# Poles and zeros of a diagonal Green's function, and the spectral form of its inverse

## The function and the claim

Let $H$ be a Hermitian, number-conserving Hamiltonian for electrons in a finite basis of orthonormal spin orbitals. Let $|0\rangle$ be its normalised, nondegenerate $N$-electron ground state, with energy $E_0$, and let $c_p$ remove an electron from spin orbital $p$. We set $\hbar=1$, so the frequency $\omega$ is an energy. At zero temperature the diagonal Green's function has the Lehmann form

$$G_{pp}(\omega)=\sum_n\frac{|\langle n,N+1|c_p^\dagger|0\rangle|^2}{\omega-(E_n^{N+1}-E_0)}+\sum_n\frac{|\langle n,N-1|c_p|0\rangle|^2}{\omega-(E_0-E_n^{N-1})},$$

where the sums run over the eigenstates with one electron more and one electron fewer. The time-ordered function has the addition poles shifted infinitesimally below the real axis and the removal poles above it. We leave the poles on the axis and treat $G_{pp}$ as a rational function of complex $\omega$.

> **Predict.** What do all the numerators add up to?

By completeness the first set adds up to $\langle0|c_pc_p^\dagger|0\rangle$ and the second to $\langle0|c_p^\dagger c_p|0\rangle$. The anticommutation relation makes the total equal to one.

Now merge terms with the same pole energy, drop terms of zero weight, and write $G$ for $G_{pp}$. There remain $M$ poles:

$$G(\omega)=\sum_{k=1}^{M}\frac{a_k}{\omega-\varepsilon_k},\qquad \varepsilon_1<\dots<\varepsilon_M,\qquad a_k>0,\qquad \sum_k a_k=1. \tag{1}$$

Define the moments $m_n=\sum_k a_k\varepsilon_k^n$. The result to be derived has three parts.

**Interlacing.** On the real axis $G$ decreases strictly between its poles. It has $M-1$ zeros $z_j$ in the complex plane, all real and simple, with

$$\varepsilon_1<z_1<\varepsilon_2<\dots<z_{M-1}<\varepsilon_M. \tag{2}$$

**Spectral form.** The reciprocal of $G$ is

$$\frac1{G(\omega)}=\omega-m_1-\sum_{j=1}^{M-1}\frac{s_j}{\omega-z_j},\qquad s_j>0. \tag{3}$$

**Sum rule.** The strengths $s_j$ add up to the variance of the pole distribution:

$$\sum_{j=1}^{M-1}s_j=m_2-m_1^2. \tag{4}$$

For $M=1$ we have $1/G=\omega-\varepsilon_1$ and zero variance, so the result holds with empty sums. From here on $M\ge2$.

## Route 1: signs, polynomials and partial fractions

### Step 1. Follow the function along the real axis

> **Predict.** Can $G$ have a maximum or a minimum between two neighbouring poles?

It cannot, because for real $\omega$ away from the poles each term of the derivative is negative:

$$G'(\omega)=-\sum_k\frac{a_k}{(\omega-\varepsilon_k)^2}<0. \tag{5}$$

Near $\varepsilon_k$ the $k$th term diverges while the others stay finite. Since $a_k>0$, the function tends to $+\infty$ just to the right of each pole and to $-\infty$ just to the left.

> **Predict.** How many real zeros lie between two neighbouring poles, and how many lie outside the range of the poles?

On the interval $(\varepsilon_j,\varepsilon_{j+1})$ the function falls continuously from $+\infty$ to $-\infty$. The intermediate value theorem gives a zero $z_j$, and strict decrease excludes a second one. This zero is simple because $G'(z_j)\neq0$. Below $\varepsilon_1$ all terms of (1) are negative, and above $\varepsilon_M$ all are positive, so neither outer interval contains a zero. The $M-1$ inner intervals thus supply $M-1$ real zeros in the order (2).

### Step 2. Leave the real axis

> **Predict.** Put $\omega=x+iy$ with $y>0$. What is the sign of $\operatorname{Im}G$, and can $G$ vanish there?

Taking the imaginary part of each term gives

$$\operatorname{Im}G(x+iy)=-y\sum_k\frac{a_k}{(x-\varepsilon_k)^2+y^2}.$$

The sum is positive, so $\operatorname{Im}G$ has the sign opposite to $y$, and $G$ has no zero off the real axis. This completes the proof of interlacing.

A Herglotz function is a function that is analytic in the upper half-plane and has a nonnegative imaginary part there. We have just shown that $-G$ is one. Because $G$ has no zero in that half-plane and

$$\operatorname{Im}\frac1G=-\frac{\operatorname{Im}G}{|G|^2},$$

the reciprocal $1/G$ is a Herglotz function too.

### Step 3. Turn the fraction over

Put (1) over a common denominator, $G=P/Q$, with

$$Q(\omega)=\prod_k(\omega-\varepsilon_k),\qquad P(\omega)=\sum_k a_k\prod_{l\ne k}(\omega-\varepsilon_l).$$

> **Predict.** What are the degree and the leading coefficient of $P$? What polynomial part does $Q/P$ then have?

The coefficient of $\omega^{M-1}$ in $P$ is $\sum_k a_k=1$, so $P$ has degree $M-1$ and leading coefficient one. It vanishes at the $M-1$ distinct points $z_j$, and therefore $P=\prod_j(\omega-z_j)$.

The polynomial $Q$ has degree $M$ and leading coefficient one. Division by $P$ gives a quotient $\omega-\beta$, with a constant $\beta$ still to be found, and a remainder of lower degree than $P$. Since the roots of $P$ are simple, the remainder divided by $P$ splits into simple partial fractions:

$$\frac1{G(\omega)}=\omega-\beta+\sum_j\frac{r_j}{\omega-z_j}. \tag{6}$$

> **Predict.** What is the sign of the residue $r_j$?

Near a simple zero, $G(\omega)=G'(z_j)(\omega-z_j)+O\big((\omega-z_j)^2\big)$. Hence $r_j=1/G'(z_j)$, which is negative by (5). Writing $s_j=-r_j$, we obtain

$$s_j=-\frac1{G'(z_j)}=\left[\sum_k\frac{a_k}{(z_j-\varepsilon_k)^2}\right]^{-1}>0. \tag{7}$$

The Herglotz property demands the same sign. At $\omega=z_j+iy$ the $j$th fraction in (6) has imaginary part $-r_j/y$, and a positive $r_j$ would make $\operatorname{Im}(1/G)$ negative as $y\to0^+$.

### Step 4. Look from far away

> **Predict.** Two things are still unknown: $\beta$ and $\sum_j s_j$. How many moments will you need to fix them?

For $|\omega|>\max_k|\varepsilon_k|$, each term of (1) expands in a convergent geometric series:

$$G(\omega)=\frac1\omega\left[1+\frac{m_1}{\omega}+\frac{m_2}{\omega^2}+O(\omega^{-3})\right].$$

Invert the bracket with $(1+\delta)^{-1}=1-\delta+\delta^2+O(\delta^3)$. The term $-\delta$ contributes $-m_1/\omega-m_2/\omega^2$, and $\delta^2$ contributes $m_1^2/\omega^2$, so

$$\frac1{G(\omega)}=\omega-m_1-\frac{m_2-m_1^2}{\omega}+O(\omega^{-2}).$$

Expanding (6) in the same way gives

$$\frac1{G(\omega)}=\omega-\beta-\frac{\sum_j s_j}{\omega}+O(\omega^{-2}).$$

The coefficients of a Laurent series are unique, so $\beta=m_1$ and $\sum_j s_j=m_2-m_1^2$. The first two moments suffice, and (3) and (4) are proved.

> **Try it.** In dimensionless units, place weights $\tfrac14,\tfrac12,\tfrac14$ at $-1,0,1$. Predict the strengths before you find the zeros.

Here $m_1=0$ and $m_2=\tfrac12$. The spectrum is symmetric, so the two zeros share the variance equally and $s_1=s_2=\tfrac14$. Direct calculation agrees:

$$G=\frac{\omega^2-\frac12}{\omega(\omega^2-1)},\qquad \frac1G=\omega-\frac{1/4}{\omega+1/\sqrt2}-\frac{1/4}{\omega-1/\sqrt2}.$$

## Route 2: a symmetric matrix and a change of basis

This route starts again from (1) and uses no result of Route 1.

### Step 1. Write the function as a matrix element

> **Predict.** Which matrix $L$ and unit vector $\mathbf v$ make (1) equal to $\mathbf v^T(\omega-L)^{-1}\mathbf v$?

Take $L=\operatorname{diag}(\varepsilon_1,\dots,\varepsilon_M)$ and give $\mathbf v$ the components $\sqrt{a_k}$. Then $\mathbf v$ is a real unit vector, and

$$G(\omega)=\mathbf v^T(\omega-L)^{-1}\mathbf v,\qquad m_n=\mathbf v^TL^n\mathbf v.$$

For real $\omega$ away from the poles, the resolvent $(\omega-L)^{-1}$ is symmetric and invertible, and its derivative is $-(\omega-L)^{-2}$. Thus $G'=-\|(\omega-L)^{-1}\mathbf v\|^2<0$, which proves the strict decrease.

Since the $\varepsilon_k$ are distinct, each eigenvector of $L$ is a multiple of a coordinate vector $\mathbf e_k$. Since $\mathbf e_k^T\mathbf v=\sqrt{a_k}\neq0$, we have a fact for later use: **no eigenvector of $L$ is orthogonal to $\mathbf v$.**

### Step 2. Make $\mathbf v$ a basis vector

The vectors orthogonal to $\mathbf v$ form a space of dimension $M-1$. Applying $L$ and projecting back onto this space defines a real symmetric operator on it. By the spectral theorem, that operator has orthonormal eigenvectors $\mathbf q_1,\dots,\mathbf q_{M-1}$ with real eigenvalues $\zeta_1\le\dots\le\zeta_{M-1}$. Define the real couplings $b_j=\mathbf q_j^TL\mathbf v$.

> **Predict.** In the basis $\mathbf v,\mathbf q_1,\dots,\mathbf q_{M-1}$, which entries of $L$ vanish by construction?

The entries between different $\mathbf q_j$ vanish, because $\mathbf q_i^TL\mathbf q_j=\zeta_j\delta_{ij}$. The first diagonal entry is $\mathbf v^TL\mathbf v=m_1$, and the couplings fill the rest of the first row and column:

$$L\mathbf v=m_1\mathbf v+\sum_j b_j\mathbf q_j,\qquad L\mathbf q_j=b_j\mathbf v+\zeta_j\mathbf q_j. \tag{8}$$

### Step 3. Eliminate the other components

For nonreal $\omega$, solve $(\omega-L)\boldsymbol\phi=\mathbf v$ with $\boldsymbol\phi=\phi_0\mathbf v+\sum_j\phi_j\mathbf q_j$. The first component is $\phi_0=\mathbf v^T\boldsymbol\phi=G(\omega)$. By (8) the component equations are

$$(\omega-m_1)\phi_0-\sum_j b_j\phi_j=1,\qquad (\omega-\zeta_j)\phi_j-b_j\phi_0=0.$$

> **Predict.** Eliminate the $\phi_j$. Which quantities will play the parts of $z_j$ and $s_j$?

The second equation gives $\phi_j=b_j\phi_0/(\omega-\zeta_j)$. Inserting this in the first and dividing by $\phi_0$ yields

$$\frac1{G(\omega)}=\omega-m_1-\sum_j\frac{b_j^2}{\omega-\zeta_j}. \tag{9}$$

Both sides are rational functions, so the identity extends to the real axis away from their poles. It has the shape of (3), with $\zeta_j$ as positions and $b_j^2$ as strengths. To count the poles of (9), we must still exclude vanishing couplings and coinciding $\zeta_j$.

### Step 4. Show that no term is lost

> **Predict.** If some $b_j$ were zero, what would (8) say about $\mathbf q_j$?

It would say $L\mathbf q_j=\zeta_j\mathbf q_j$, making $\mathbf q_j$ an eigenvector orthogonal to $\mathbf v$. Step 1 excludes this, so each $b_j^2$ is positive.

Next suppose that $\zeta_i=\zeta_j$ for some $i\ne j$. In the nonzero combination $b_j\mathbf q_i-b_i\mathbf q_j$, the two couplings to $\mathbf v$ cancel:

$$L(b_j\mathbf q_i-b_i\mathbf q_j)=\zeta_j(b_j\mathbf q_i-b_i\mathbf q_j).$$

This is again an eigenvector orthogonal to $\mathbf v$, so the $\zeta_j$ must be distinct.

Equation (9) therefore has $M-1$ simple real poles and no other finite poles. The poles of $1/G$ are the zeros of $G$, with the same multiplicities. This proves (3), with $z_j=\zeta_j$ and $s_j=b_j^2$.

### Step 5. Locate the zeros by counting dimensions

For a unit vector $\mathbf f$, consider the number $\rho=\mathbf f^TL\mathbf f$. If $\mathbf f$ is a combination of some of the $\mathbf e_k$, then $\rho$ is a weighted mean of their $\varepsilon_k$. If $\mathbf f$ is a combination of some of the $\mathbf q_j$, then $\rho$ is a weighted mean of their $z_j$.

> **Predict.** Must the span of $\mathbf q_1,\dots,\mathbf q_j$ share a unit vector with the span of $\mathbf e_j,\dots,\mathbf e_M$? What inequality would follow?

Their dimensions are $j$ and $M-j+1$. These add up to more than $M$, so the spans share a unit vector. For that vector $\rho\le z_j$ and $\rho\ge\varepsilon_j$, whence $\varepsilon_j\le z_j$.

Likewise the span of $\mathbf q_j,\dots,\mathbf q_{M-1}$ and the span of $\mathbf e_1,\dots,\mathbf e_{j+1}$ have dimensions $M-j$ and $j+1$. A shared unit vector has $z_j\le\rho\le\varepsilon_{j+1}$.

To exclude equality, multiply the second relation in (8) by $\mathbf e_k^T$:

$$(\varepsilon_k-z_j)\,\mathbf e_k^T\mathbf q_j=b_j\sqrt{a_k}. \tag{10}$$

The right side is nonzero, so $z_j\ne\varepsilon_k$ for all $j$ and $k$. The inequalities are strict, and (2) is proved.

### Step 6. Measure a length

> **Predict.** Compute $\|L\mathbf v\|^2$ in each of the two bases. What do you obtain?

In the original basis it is $\sum_k a_k\varepsilon_k^2=m_2$. In the new basis, the first relation in (8) gives $m_1^2+\sum_j b_j^2$. Equating the two proves the sum rule (4).

The two routes also agree on each strength separately. Solve (10) for the components $\mathbf e_k^T\mathbf q_j$ and require their squares to add up to one. The result is $1=b_j^2\sum_k a_k/(\varepsilon_k-z_j)^2$, which is (7) with $s_j=b_j^2$.

## Both routes in the $\sigma_g$ channel of stretched H₂

### The model and its poles

Take a minimal basis of two orthonormal orbitals $A$ and $B$, one on each atom, with on-site energy zero. As an assumed model, keep a hopping energy $t>0$ and an on-site repulsion $U>0$, and set the other two-electron integrals to zero:

$$H=-t\sum_\sigma\left(c_{A\sigma}^\dagger c_{B\sigma}+c_{B\sigma}^\dagger c_{A\sigma}\right)+U\left(n_{A\uparrow}n_{A\downarrow}+n_{B\uparrow}n_{B\downarrow}\right).$$

Here $\sigma$ labels spin and the $n$ are occupation operators. Stretching is represented by lowering $t$ at fixed $U$. The $\sigma_g$ orbital $g=(A+B)/\sqrt2$ has one-electron energy $-t$, and the $\sigma_u$ orbital $u=(A-B)/\sqrt2$ has $+t$.

The closed-shell states $|g^2\rangle$ and $|u^2\rangle$ are the normalised sum and difference of the even ionic singlet and the covalent singlet. The repulsion is $U$ in the ionic state and zero in the covalent one, so in the basis $|g^2\rangle,|u^2\rangle$

$$H=\begin{pmatrix}U/2-2t&U/2\\U/2&U/2+2t\end{pmatrix}.$$

With $\Omega=\sqrt{4t^2+U^2/4}$, the lower eigenvalue is $E_0=U/2-\Omega<0$. The remaining two-electron states are a triplet at zero and an odd singlet at $U$, so the ground state is nondegenerate:

$$|0\rangle=\cos\theta\,|g^2\rangle-\sin\theta\,|u^2\rangle,\qquad \cos2\theta=\frac{2t}{\Omega},\qquad \sin2\theta=\frac{U}{2\Omega},$$

with $0<\theta<\pi/4$.

> **Predict.** How many poles does $G_{gg}$ have for spin up?

It has two. Removing a $g\uparrow$ electron acts on $|g^2\rangle$ and leaves one $g$ electron, an eigenstate of energy $-t$. Adding one acts on $|u^2\rangle$ and produces $|g\,u^2\rangle$. Three electrons on two sites doubly occupy one site, so this is an eigenstate of energy $t+U$. The poles and weights are

$$\varepsilon_{1,2}=\frac U2+t\mp\Omega,\qquad a_1=\cos^2\theta,\qquad a_2=\sin^2\theta.$$

### The zero and its strength

> **Predict.** Does the zero lie closer to the stronger pole or to the weaker one?

**By Route 1.** The numerator of $G$ is $P=\omega-a_1\varepsilon_2-a_2\varepsilon_1$, so

$$z_1=a_1\varepsilon_2+a_2\varepsilon_1=\frac U2+3t.$$

Its distances from the poles are $z_1-\varepsilon_1=2\Omega a_1$ and $\varepsilon_2-z_1=2\Omega a_2$. Since $a_2<a_1$, it lies closer to the weaker pole, the addition pole. Equation (7) and the first moment give

$$s_1=a_1a_2(\varepsilon_2-\varepsilon_1)^2=\frac{U^2}4,\qquad m_1=\frac U2-t.$$

**By Route 2.** Take $\mathbf v=(\cos\theta,\sin\theta)^T$ and $\mathbf q_1=(-\sin\theta,\cos\theta)^T$. In this basis $L$ becomes

$$\begin{pmatrix}U/2+t-\Omega\cos2\theta&\Omega\sin2\theta\\ \Omega\sin2\theta&U/2+t+\Omega\cos2\theta\end{pmatrix}=\begin{pmatrix}U/2-t&U/2\\U/2&U/2+3t\end{pmatrix}.$$

The diagonal holds $m_1$ and $z_1$, and the squared coupling is $s_1$. Both routes give

$$\frac1{G_{gg}(\omega)}=\omega+t-\frac U2-\frac{U^2/4}{\omega-U/2-3t}. \tag{11}$$

For an assumed repulsion of 8 eV and three assumed hopping energies, the model has these values:

| $t$ (eV) | $\varepsilon_1$ (eV) | $z_1$ (eV) | $\varepsilon_2$ (eV) | $a_1$ | $s_1$ (eV²) |
|---|---|---|---|---|---|
| 2 | 0.343 | 10.000 | 11.657 | 0.854 | 16.0 |
| 0.5 | 0.377 | 5.500 | 8.623 | 0.621 | 16.0 |
| 0.1 | 0.095 | 4.300 | 8.105 | 0.525 | 16.0 |

> **Predict.** Does the pole of $1/G_{gg}$ fade away as $t\to0^+$?

It keeps its strength $U^2/4$, which does not depend on $t$. The poles of $G_{gg}$ tend to $0$ and $U$, both weights tend to $\tfrac12$, and the zero tends to the midpoint $U/2$.

The zero stays strictly between the two poles, as interlacing requires, and moves from the midpoint towards the weaker addition pole as $t$ grows. The curves show $\varepsilon_1$, $z_1$ and $\varepsilon_2$ of $G_{gg}$ against the hopping energy at fixed $U=8$ eV, so stretching the molecule runs from right to left.

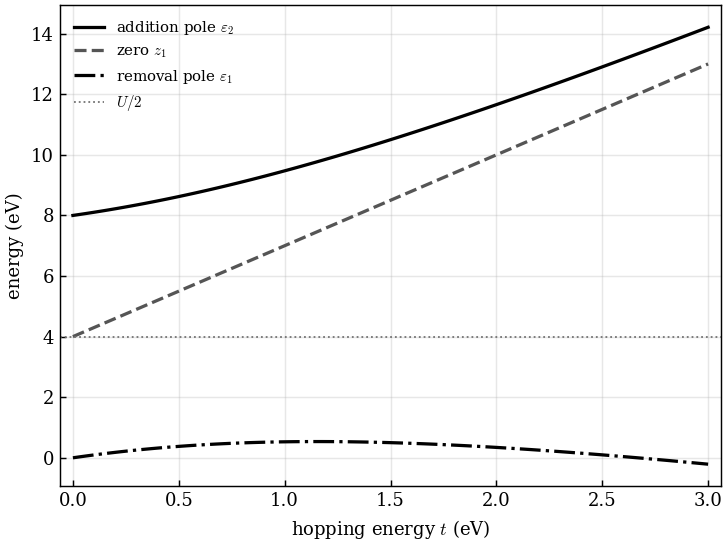

Conservation of parity and spin projection makes the Green's function matrix diagonal in the $g,u$ spin orbitals. With the $U=0$ problem as reference, Dyson's equation therefore defines the self-energy through $1/G_{gg}=\omega+t-\Sigma_{gg}$. Comparison with (11) gives

$$\Sigma_{gg}(\omega)=\frac U2+\frac{U^2/4}{\omega-U/2-3t}.$$

The zero of $G_{gg}$ is thus the pole of this self-energy, and its residue there is the variance of the spectrum.

## What each route assumes

**Shared premises.** Both routes start from (1). The finite basis makes $M$ finite, and Hermiticity makes the poles real. Taking a diagonal element makes the weights squared moduli, and the anticommutator normalises them. Neither route restricts the strength of the interaction.

Both concern the scalar reciprocal $1/G_{pp}$. For a block of two coupled orbitals $p$ and $r$, the matrix inverse has the element $(G^{-1})_{pp}=1/(G_{pp}-G_{pr}G_{rp}/G_{rr})$. This equals $1/G_{pp}$ when the off-diagonal elements vanish, as they do in the $\sigma_g$ channel above.

**Route 1** uses the intermediate value theorem, polynomial division, partial fractions and the geometric series. Positive weights fix the slope, the signs of the divergences and the Herglotz property. Finite $M$ makes $G$ rational and provides the expansion at large $\omega$. Unit total weight fixes the coefficient of $\omega$ in $1/G$.

> **Predict.** Allow a negative weight, as in $G=2/\omega-1/(\omega-1)$. Which parts of the result survive?

Here $G=(\omega-2)/[\omega(\omega-1)]$ and $1/G=\omega+1+2/(\omega-2)$. The zero lies outside the interval between the poles, and $s_1=-2$ is negative. The sum rule survives, since $m_1=m_2=-1$ gives $m_2-m_1^2=-2$. The partial fractions and the matching of coefficients need simple zeros and unit total weight, whereas the proofs of interlacing and of $s_j>0$ need positive weights.

**Route 2** uses the spectral theorem for real symmetric matrices and a count of dimensions. It needs nonnegative weights from its first step, so that $\mathbf v$ is real, and unit total weight, so that $\mathbf v$ has length one. These premises already yield (9), the sum rule and the non-strict inequalities. Distinct poles and nonzero weights enter through the statement that no eigenvector of $L$ is orthogonal to $\mathbf v$. That statement makes the couplings nonzero, the zeros distinct and the inequalities strict.

> **Predict.** What happens in Route 2 if a state of zero weight is left in the list of poles?

Its coordinate vector $\mathbf e_k$ is then orthogonal to $\mathbf v$ and can be chosen as one of the $\mathbf q_j$, with $\zeta_j=\varepsilon_k$ and $b_j=0$. It contributes no term to either (1) or (9). The number $M$ in the result therefore counts the distinct pole energies that carry nonzero weight in orbital $p$.